# Fröhlich phonon emission by slow electrons

**Conventions.** SI units. The electron energy $E=\hbar^2k^2/2m_e$ is counted from the bottom of a parabolic band with the free-electron mass. The medium is an isotropic continuum of volume $V$ with one longitudinal polar mode, whose phonon energy $w=\hbar\omega$ is independent of wavevector. The relative permittivities are $\varepsilon_\infty$ with the lattice frozen and $\varepsilon_s$ with the lattice relaxed; $\epsilon_0$ is the vacuum permittivity. Write

$$\Delta=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}>0 .$$

Phonons are in equilibrium at temperature $T$, final electron states are empty, and the coupling acts to first order.

## Problem 1. Coupling strength

An electron at $\mathbf r$ couples to the mode through

$$H_1=\sum_{\mathbf q}M_q\,(b_{\mathbf q}+b^\dagger_{-\mathbf q})\,e^{i\mathbf q\cdot\mathbf r},$$

with $M_q$ real and dependent on $q=|\mathbf q|$. The mode carries the whole lattice response. Find $M_q^2$ from the two permittivities.

**Solution.** Fix two electrons at $\mathbf r_1,\mathbf r_2$ and let $\rho_{\mathbf q}=e^{i\mathbf q\cdot\mathbf r_1}+e^{i\mathbf q\cdot\mathbf r_2}$. Relabelling $\mathbf q\to-\mathbf q$ in the creation term gives, for each mode,

$$w\,b^\dagger b+g\,b+g^*b^\dagger=w\Big(b^\dagger+\frac gw\Big)\Big(b+\frac{g^*}w\Big)-\frac{|g|^2}{w},\qquad g=M_q\rho_{\mathbf q}.$$

The shifted operators obey the same commutator, so the ground-state energy moves by $-|g|^2/w$.

Since $|\rho_{\mathbf q}|^2=2+2\cos\mathbf q\cdot(\mathbf r_1-\mathbf r_2)$, the part that depends on separation is

$$U_{\rm ph}=-\sum_{\mathbf q}\frac{2M_q^2}{w}\cos\mathbf q\cdot(\mathbf r_1-\mathbf r_2).$$

This must equal the relaxed Coulomb energy minus the frozen one:

$$U_{\rm ph}=\sum_{\mathbf q}\frac{e^2}{\epsilon_0Vq^2}\Big(\frac1{\varepsilon_s}-\frac1{\varepsilon_\infty}\Big)\cos\mathbf q\cdot(\mathbf r_1-\mathbf r_2).$$

Equating Fourier coefficients,

$$\boxed{M_q^2=\frac{e^2w\,\Delta}{2\epsilon_0Vq^2}}$$

## Problem 2. Emission: matrix element and kinematics

An electron $\mathbf k$ emits one phonon $\mathbf q$ and leaves with $\mathbf k'$. Find the thermally averaged squared matrix element, the length of $\mathbf k'$, and $q$ as a function of the scattering angle $\theta$.

**Solution.** The operator $b^\dagger_{\mathbf q}$ comes with $e^{-i\mathbf q\cdot\mathbf r}$, so $\mathbf k'=\mathbf k-\mathbf q$. Acting on $n$ phonons it gives $\sqrt{n+1}$. Averaging $n+1$ over the Bose distribution,

$$\langle|\mathcal M|^2\rangle=M_q^2(N+1),\qquad N=\frac1{e^{w/k_BT}-1}.$$

Energy conservation requires $\hbar^2k'^2/2m_e=E-w$. Emission therefore needs $E>w$, and

$$k'=sk,\qquad s=\sqrt{1-w/E}.$$

With $u=\cos\theta$ the law of cosines gives

$$q^2=k^2(1+s^2-2su).$$

Hence $q$ runs from $k(1-s)$ in forward scattering to $k(1+s)$ in backward scattering.

## Problem 3. Emission rate

Sum over final states with Fermi's golden rule. Find also the ratio of forward to backward emission per unit solid angle of $\mathbf k'$.

**Solution.** Spin is conserved, so each $\mathbf k'$ counts once:

$$W=\frac{2\pi}{\hbar}(N+1)\frac{V}{8\pi^3}\int d^3k'\,M_q^2\;\delta\!\Big(\frac{\hbar^2k'^2}{2m_e}-(E-w)\Big).$$

*Radial part.* The delta function fixes $k'=sk$ and leaves

$$\int k'^2\,dk'\,\delta(\cdots)=\frac{m_e\,sk}{\hbar^2}.$$

*Angular part.* The azimuth gives $2\pi$, and

$$\int_{-1}^{1}\frac{du}{1+s^2-2su}=\frac1{2s}\ln\frac{(1+s)^2}{(1-s)^2}=\frac{L}{s},\qquad L=\ln\frac{1+s}{1-s}.$$

*Assembly.* The volume cancels:

$$W=\frac{2\pi}{\hbar}(N+1)\,\frac{e^2w\Delta}{2\epsilon_0}\,\frac1{8\pi^3}\,\frac{m_esk}{\hbar^2}\,\frac{2\pi}{k^2}\,\frac Ls
=(N+1)\frac{e^2m_e\,w\,\Delta}{4\pi\epsilon_0\hbar^3k}\,L.$$

The Bohr radius $a_0=4\pi\epsilon_0\hbar^2/(m_ee^2)$ absorbs the constants:

$$\boxed{W=(N+1)\,\frac{w\,\Delta}{a_0\hbar k}\,\ln\frac{1+s}{1-s}}$$

The rate per solid angle varies as $1/q^2$. Its forward-to-backward ratio is therefore $[(1+s)/(1-s)]^2$, which exceeds 1 for every $E>w$.

## Problem 4. Mean free path

Convert the rate to a mean free path $\lambda$ for phonon emission.

**Solution.** The electron moves at $v=\hbar k/m_e$, so $1/\lambda=W/v$:

$$\frac1\lambda=(N+1)\frac{\Delta}{a_0}\,\frac{m_ew}{\hbar^2k^2}\,L .$$

Inserting $\hbar^2k^2/m_e=2E$,

$$\boxed{\frac1\lambda=\frac{N+1}{2a_0}\Big(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\Big)\frac wE\,\ln\frac{1+s}{1-s},\qquad s=\sqrt{1-\frac wE}}$$

The factor $N+1$ contains spontaneous and stimulated emission. Phonon absorption is a separate process and is not included in this $\lambda$.

## Problem 5. Dependence on energy

Find the energy $E^*$ of the shortest mean free path, and the form of $\lambda$ for $E\gg w$.

**Solution.** At fixed $T$, $1/\lambda$ is proportional to

$$f(s)=(1-s^2)\,L(s),\qquad f'(s)=2-2sL(s).$$

Both $s$ and $L$ are positive and increasing, and $sL$ runs from 0 to infinity. So $f'$ has one zero, where $sL=1$, and it changes there from plus to minus. Numerically $s^*=$ 0.648, hence

$$E^*=\frac{w}{1-s^{*2}},$$

which is 1.72 times $w$. Since $s$ increases with $E$, $\lambda$ falls from infinity at threshold to its minimum at $E^*$ and rises above it.

For the high-energy form use $(1-s)(1+s)=w/E$:

$$L=\ln\frac{(1+s)^2E}{w}\;\longrightarrow\;\ln\frac{4E}{w}\qquad(s\to1).$$

Therefore

$$\lambda\simeq\frac{2a_0}{(N+1)\Delta}\,\frac{E/w}{\ln(4E/w)} .$$

Because $(1+s)^2<4$, this form overestimates the logarithm and gives a value below the full $\lambda$.

## Problem 6. Electrons of 1 eV in a model of tin dioxide

Represent tin dioxide by the isotropic one-mode medium above, with assumed parameters $w=$ 80 meV, $\varepsilon_\infty=$ 4 and $\varepsilon_s=$ 12. The temperature is 300 K.

(a) Find $\lambda$ at 1 eV.
(b) Compare other energies.
(c) With phonon emission as the sole process, find the mean path travelled until the electron can emit no more.

**Solution.** All results below belong to this model and its assumed parameters.

**(a)** The ingredients are:

| Quantity | Value |
|---|---|
| $\Delta$ | 0.167 |
| $N$ | 0.0474 |
| $s$ | 0.959 |
| $L$ | 3.87 |

The boxed formula of Problem 4 gives

**$\lambda=$ 1.96 nm.**

The high-energy form gives 1.94 nm, below the full value as derived. For $T\to0$, $N$ vanishes and $\lambda$ lengthens by the factor $N+1$ to 2.05 nm. The emission rate is $W=v/\lambda=$ 0.303 per femtosecond, and the forward-to-backward ratio per solid angle is 2300.

**(b)** The same formula at four energies:

| $E$ (eV) | $\lambda$ (nm) |
|---|---|
| 0.25 | 0.809 |
| 0.5 | 1.21 |
| 1 | 1.96 |
| 2 | 3.31 |

Here $E^*=$ 0.138 eV. All four energies lie above it, so $\lambda$ rises down the table.

The full $\lambda$ is compared with its high-energy form as a function of $E$, with $w=$ 80 meV, $\varepsilon_\infty=$ 4, $\varepsilon_s=$ 12 and $T=$ 300 K held fixed. The full curve falls to its minimum at $E^*$ and then rises, whereas the high-energy form has no minimum in the plotted range. It lies well below the full curve at low energies and approaches it as $E$ increases.

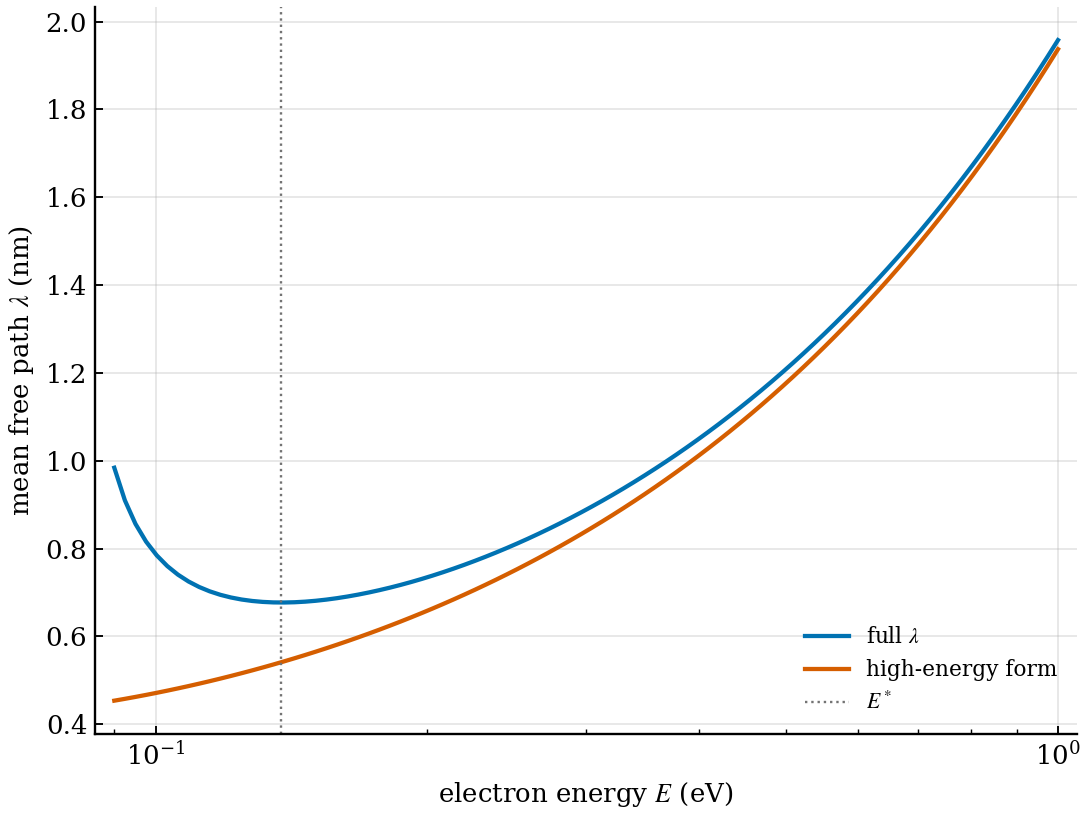

**(c)** After $n$ emissions the energy is $E_n=E-nw$, and another emission needs $E_n>w$. As $E/w=$ 12.5 is not an integer, the number of emissions is its integer part, 12. Each free flight has mean length $\lambda(E_n)$, so the mean total path up to the last emission is

$$\langle\ell\rangle=\sum_{n=0}^{n_{\max}}\lambda(E-nw),\qquad n_{\max}=\Big\lfloor\frac Ew\Big\rfloor-1 .$$

The sum is 15.6 nm. The straight-line distance between the start and the last emission cannot exceed the path travelled. This value is therefore an upper bound on the mean displacement.